# The first-order dynamical transition of a blinking dot

Dear colleague,

The photon record of your blinking CdSe dot, described by two states with exponential dwell times, has a generating function that develops a kink as the blinking becomes slow. I derive this twice, once from the density matrix and once from a sum over blinking histories, and then set out what each route assumes.

## Model and result

The model dot is either bright (B) or dark (D). While bright it produces counts at the rate $k$, and while dark it produces none. It switches from bright to dark at the rate $a$ and back at the rate $b$. All three rates are positive constants, and I write

$$\gamma=a+b,\qquad p=\frac{b}{\gamma},\qquad q=\frac{a}{\gamma}.$$

Each record starts bright with probability $p$ and dark with probability $q$. This mixture is stationary, because $ap=bq$.

Let $N$ be the number of counts in a time $t$, and define

$$Z(s,t)=\langle e^{-sN}\rangle,\qquad \theta(s)=\lim_{t\to\infty}\frac{\ln Z(s,t)}{t}. \tag{1}$$

With this sign convention, negative $s$ gives extra weight to records with many counts and positive $s$ to records with few. By a first-order dynamical transition I mean a jump in $\theta'(s)$. The Fano factor $F$ is the long-time limit of $\operatorname{Var}N/\langle N\rangle$.

With the abbreviation $x=k(e^{-s}-1)$, the two results to be derived are

$$\theta(s)=\frac{x-a-b+R}{2},\qquad R=\sqrt{(x-a+b)^2+4ab}, \tag{2}$$

$$F=1+\frac{2ka}{(a+b)^2}. \tag{3}$$

## First route: the density matrix with a counting field

Let the density matrix obey a Lindblad equation with a Hamiltonian $H$ that is diagonal in the states $|B\rangle$ and $|D\rangle$, and with three jump operators,

$$L_c=\sqrt{k}\,|B\rangle\langle B|,\qquad L_a=\sqrt{a}\,|D\rangle\langle B|,\qquad L_b=\sqrt{b}\,|B\rangle\langle D|.$$

The operator $L_c$ represents a whole cycle of excitation and detected emission, which returns the dot to B.

Split the density matrix into parts $\rho_N$ belonging to records with $N$ counts. The term $L_c\rho L_c^\dagger$ feeds $\rho_N$ from $\rho_{N-1}$, and every other term leaves $N$ unchanged. In the sum $\rho_s=\sum_N e^{-sN}\rho_N$, the counting term therefore acquires a factor $e^{-s}$:

$$\dot\rho_s=-\frac{i}{\hbar}[H,\rho_s]+e^{-s}L_c\rho_sL_c^\dagger+L_a\rho_sL_a^\dagger+L_b\rho_sL_b^\dagger-\frac12\sum_{j=c,a,b}\{L_j^\dagger L_j,\rho_s\}.$$

The diagonal elements $v_B$ and $v_D$ of $\rho_s$ do not couple to the off-diagonal ones. They obey

$$\frac{d}{dt}\begin{pmatrix}v_B\\ v_D\end{pmatrix}=\begin{pmatrix}x-a& b\\ a&-b\end{pmatrix}\begin{pmatrix}v_B\\ v_D\end{pmatrix}, \tag{4}$$

with $Z=v_B+v_D$ and initial values $p$ and $q$. The matrix has trace $x-\gamma$ and determinant $-bx$, so its eigenvalues are the roots of

$$\chi(\lambda)=\lambda^2-(x-\gamma)\lambda-bx=0. \tag{5}$$

The discriminant is $(x-\gamma)^2+4bx=R^2$, and the roots are $\lambda_\pm=(x-\gamma\pm R)/2$.

Adding the two rows of (4) gives $\dot Z=xv_B$. The initial conditions are thus $Z=1$ and $\dot Z=px$, which fix

$$Z=\frac{px-\lambda_-}{R}\,e^{\lambda_+t}+\frac{\lambda_+-px}{R}\,e^{\lambda_-t}. \tag{6}$$

The larger root controls the long-time limit provided its coefficient does not vanish. Since $\chi(px)=-pqx^2$, the number $px$ lies strictly between the roots for $x\neq0$, and both coefficients are positive. At $x=0$ the first coefficient equals 1. Hence $\theta=\lambda_+$ for every real $s$, which is (2).

By (6), the difference $\ln Z-\theta t$ and its derivatives at $s=0$ stay bounded as $t$ grows. It follows that $\langle N\rangle/t\to-\theta'(0)$ and $\operatorname{Var}N/t\to\theta''(0)$. To find these, insert $\theta=c_1x+c_2x^2+\dots$ into (5). The first order gives $\gamma c_1=b$ and the second gives $\gamma c_2=c_1-c_1^2$, so $c_1=p$ and $c_2=pq/\gamma$. With $x=k(-s+s^2/2-\dots)$,

$$-\theta'(0)=kp,\qquad \theta''(0)=kp+\frac{2k^2pq}{\gamma}.$$

Their ratio is $1+2kq/\gamma$, which is (3).

This route also gives the Fano factor for your finite counting bins. The first row of (4) can be written $\dot v_B=(x-\gamma)v_B+bZ$. Put $v_B=p+xv_1+\dots$ and $Z=1+xpt+x^2Z_2+\dots$. Then $\dot v_1=p-\gamma v_1+bpt$ and $\dot Z_2=v_1$, with both functions starting from zero, and

$$v_1=p^2t+\frac{pq}{\gamma}\left(1-e^{-\gamma t}\right),\qquad Z_2=\frac{p^2t^2}{2}+\frac{pq}{\gamma}\left(t-\frac{1-e^{-\gamma t}}{\gamma}\right).$$

Because $Z=\langle(1+x/k)^N\rangle$, we have $\langle N\rangle=kpt$ and $\langle N(N-1)\rangle=2k^2Z_2$. The ratio of variance to mean in a bin of length $t$ is therefore

$$F(t)=1+\frac{2ka}{\gamma^2}\left[1-\frac{1-e^{-\gamma t}}{\gamma t}\right]. \tag{7}$$

## Second route: the sum over blinking histories

Now take as the premise that the dwell times are independent, with densities $ae^{-at'}$ for a bright interval and $be^{-bt'}$ for a dark interval of length $t'$. For a given history, let $\tau$ be the total bright time and $u=t-\tau$ the total dark time. Let the counts for that history be Poisson distributed with mean $k\tau$. The average over the counts is then

$$\sum_{N=0}^\infty e^{-sN}\,\frac{(k\tau)^N}{N!}\,e^{-k\tau}=e^{x\tau},$$

so that

$$Z=\langle e^{x\tau}\rangle. \tag{8}$$

What remains is a path sum for the distribution of $\tau$.

Each completed interval contributes its dwell-time density, and the unfinished last interval contributes its survival probability. A history thus has the weight $e^{-a\tau-bu}$, times a factor $a$ for each switch to dark and a factor $b$ for each switch to bright. The weight does not depend on how $\tau$ and $u$ are divided among the intervals. Integrating over the ways to divide $\tau$ among $m+1$ intervals gives the simplex volume $\tau^m/m!$, and likewise for $u$.

Consider histories that start bright, and put $z=2\sqrt{ab\tau u}$. Those with $2n+1$ switches have $n+1$ intervals of each kind. Those with $2n$ switches, $n\ge1$, have $n+1$ bright and $n$ dark intervals. Apart from the common factor $e^{-a\tau-bu}$, the two classes sum to modified Bessel functions:

$$\sum_{n=0}^\infty a^{n+1}b^n\frac{\tau^nu^n}{(n!)^2}=aI_0(z),\qquad \sum_{n=1}^\infty (ab)^n\frac{\tau^nu^{n-1}}{n!\,(n-1)!}=2ab\,\tau\,\frac{I_1(z)}{z}.$$

Histories that start dark follow by exchanging $a$ with $b$ and $\tau$ with $u$. Weighting the two starts by $p$ and $q$ gives the density of $\tau$ on $0<\tau<t$,

$$w(\tau)=2ab\,e^{-a\tau-bu}\left[\frac{I_0(z)}{\gamma}+(p\tau+qu)\frac{I_1(z)}{z}\right].$$

Adding the two histories without a switch completes the sum:

$$Z=p\,e^{(x-a)t}+q\,e^{-bt}+\int_0^t w(\tau)\,e^{x\tau}\,d\tau. \tag{9}$$

Introduce the bright fraction $f=\tau/t$. At fixed $f$ between 0 and 1, the argument $z$ grows in proportion to $t$, and both Bessel functions behave as $e^z/\sqrt{2\pi z}$. The density then behaves as $t^{-1/2}e^{-tJ(f)}$ times a factor independent of $t$, where

$$J(f)=af+b(1-f)-2\sqrt{abf(1-f)}=\left(\sqrt{af}-\sqrt{b(1-f)}\right)^2.$$

The bounds $I_0(z)\le e^z$ and $I_1(z)/z\le e^z/2$ show that the ends of the interval contribute no larger exponential. The first two terms of (9) fit the same pattern, since $J(1)=a$ and $J(0)=b$. Laplace's method therefore gives

$$\theta=\max_{0\le f\le1}\,[\,xf-J(f)\,]. \tag{10}$$

To find the maximum, put $f=\cos^2\phi$ with $0\le\phi\le\pi/2$. Then

$$xf-J(f)=\frac{x-a-b}{2}+\frac{x-a+b}{2}\cos2\phi+\sqrt{ab}\,\sin2\phi.$$

The last two terms form a sinusoid of amplitude $R/2$. Its crest lies within the allowed range because the coefficient of $\sin2\phi$ is positive. The maximum is thus $(x-a-b+R)/2$, which is (2) again, and it is reached at

$$f_*=\frac12\left(1+\frac{x-a+b}{R}\right). \tag{11}$$

The Fano factor follows from the width of the distribution of $f$. The function $J$ vanishes at $f=p$, where its curvature is $J''(p)=\gamma^3/(2ab)$. For long times the distribution is a Gaussian peak at $p$ with variance $1/[tJ''(p)]$, so to leading order $\langle\tau\rangle=pt$ and $\operatorname{Var}\tau=2abt/\gamma^3$. The law of total variance, applied to the conditional Poisson distribution, gives

$$\operatorname{Var}N=k\langle\tau\rangle+k^2\operatorname{Var}\tau. \tag{12}$$

Dividing by $\langle N\rangle=k\langle\tau\rangle$ yields $F=1+2ka/\gamma^2$, which is (3). The first term is the shot noise of the counts, and the second is the fluctuation of the bright time.

## The kink

For positive $a$ and $b$ we have $R^2\ge4ab>0$, so $\theta$ is analytic for all real $s$. The transition belongs to the limit of slow switching.

The inequality $R\ge|x-a+b|$ gives $\theta\ge\max(x-a,-b)$. Equation (8) with $0\le\tau\le t$ gives $\theta\le\max(0,x)$. Together they imply

$$0\le\max(0,x)-\theta\le\max(a,b).$$

As $a,b\to0$ at fixed $k$, the function $\theta$ therefore tends uniformly to $\max(0,x)$. The count rate of the weighted records, $K(s)=-\theta'(s)=ke^{-s}f_*$, tends to

$$K(s)=\begin{cases}ke^{-s},& s<0,\\ 0,& s>0.\end{cases}$$

It jumps by $k$ at $s=0$, and this is the first-order transition. In the first route, the eigenvalues become $x$ and $0$ and cross. In the second, $J$ vanishes and the maximum in (10) jumps from $f=1$ to $f=0$.

You may take the limits in the other order. Sending $a,b\to0$ at fixed $t$ and fixed $p$ between 0 and 1 reduces (9) to $Z=q+pe^{xt}$, whose long-time growth rate is again $\max(0,x)$.

At finite switching rates, (11) measures the rounding of the kink. The fraction $f_*$ equals $3/4$ and $1/4$ at $x=a-b\pm2\sqrt{ab/3}$. Provided both values exceed $-k$, they are separated in $s$ by

$$\Delta s=\ln\frac{k+a-b+2\sqrt{ab/3}}{k+a-b-2\sqrt{ab/3}}, \tag{13}$$

which is $4\sqrt{ab/3}/k$ to first order in $a/k$ and $b/k$. If both switching rates are multiplied by a small factor $\epsilon$, this width shrinks as $\epsilon$, while $F-1$ grows as $1/\epsilon$.

## Numbers for a model dot

I take the assumed rates $k$ = 20000 s$^{-1}$, $a$ = 20 s$^{-1}$ and $b$ = 30 s$^{-1}$, so the following values belong to the model and are not measured properties of CdSe. The dot is bright for a fraction 0.60 of the time, its mean count rate is 12000 s$^{-1}$, and the relaxation time $1/\gamma$ is 20 ms. Equation (3) gives $F$ = 321, and (7) gives the approach to that value:

| Bin length (ms) | $F(t)$ |
|---|---|
| 1 | 8.87 |
| 10 | 69.2 |
| 100 | 257 |
| 1000 | 315 |

By (13), the kink is rounded over $\Delta s$ = 0.00283. Switching ten times more slowly narrows this to 2.83 × 10⁻⁴ and raises $F$ to 3201.

The count rate of the weighted records, $K(s)/k=e^{-s}f_*$, is plotted against $s$ at fixed $k$ = 20000 s$^{-1}$, for the model dot and for the slower rates $a$ = 2 s$^{-1}$ and $b$ = 3 s$^{-1}$. Both curves fall smoothly from mostly bright records at negative $s$ to mostly dark ones at positive $s$. Slower switching steepens the fall and brings it closer to the jump at $s=0$, the first-order transition of the limit $a,b\to0$.

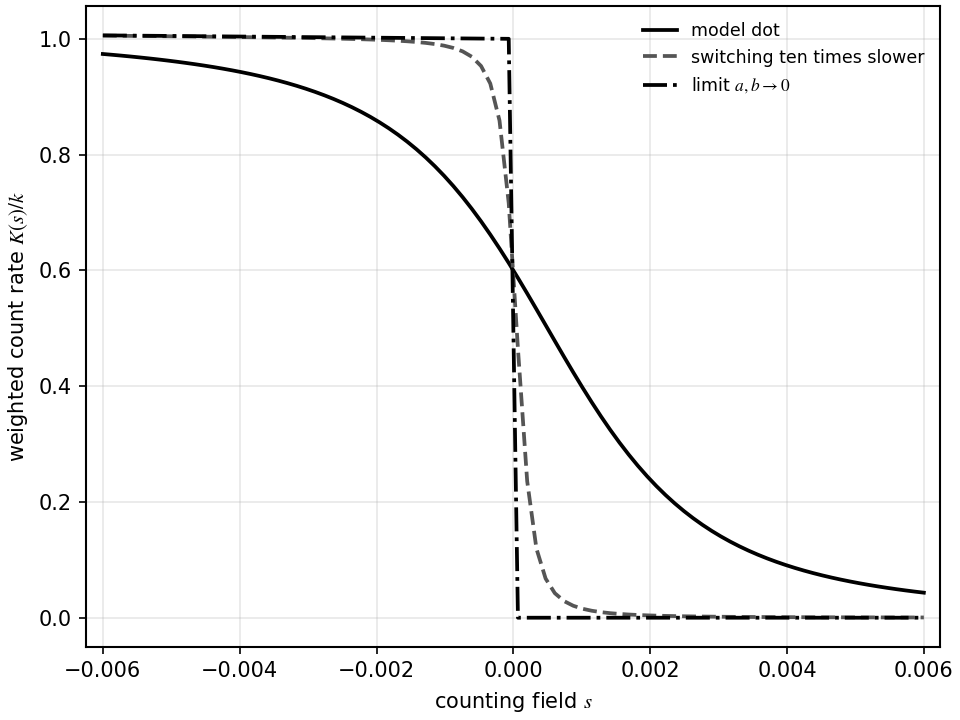

## What each route assumes

**The density-matrix route** assumes a Markovian evolution of two states with constant rates. The Hamiltonian is diagonal in these states, which closes the equations for the populations. A count leaves the dot bright, and the switches themselves are not counted, which places $x$ in a single entry of (4). Positive $a$ and $b$ keep the eigenvalues apart and give the larger one a nonzero coefficient. This route takes no dwell-time distribution as an input and needs no asymptotic expansion to reach (6) and (7).

**The history route** uses no density matrix and no eigenvalue. It assumes that the dot follows a definite sequence of bright and dark intervals that the counts do not influence, and that the counts are Poissonian for a given sequence. These premises suffice for (8) and (12), whatever the dwell-time statistics. Independent, exponentially distributed dwell times are a further premise, which fixes $w$ and $J$. Equation (9) then holds at any $t$, and Laplace's method requires $t\to\infty$ at fixed positive $a$ and $b$.

**Both routes** assume a dark state without counts and a detector without background or dead time. If your detector keeps each photon independently with probability $\eta$, the factor $e^{-s}$ per photon becomes $1-\eta+\eta e^{-s}$, and $x$ becomes $\eta x$. All the formulas then hold with $k$ as the detected rate, and $F-1$ is proportional to $\eta$.

The two sets of premises describe the same counting process, since a constant escape rate is equivalent to a memoryless, exponential dwell time. The agreement of the routes therefore checks the calculation and leaves the two-state exponential premise to be tested on your dot. Once you have $a$ and $b$ from the mean dwell times and $k$ from the bright count rate, (7) provides such a test with no free parameter.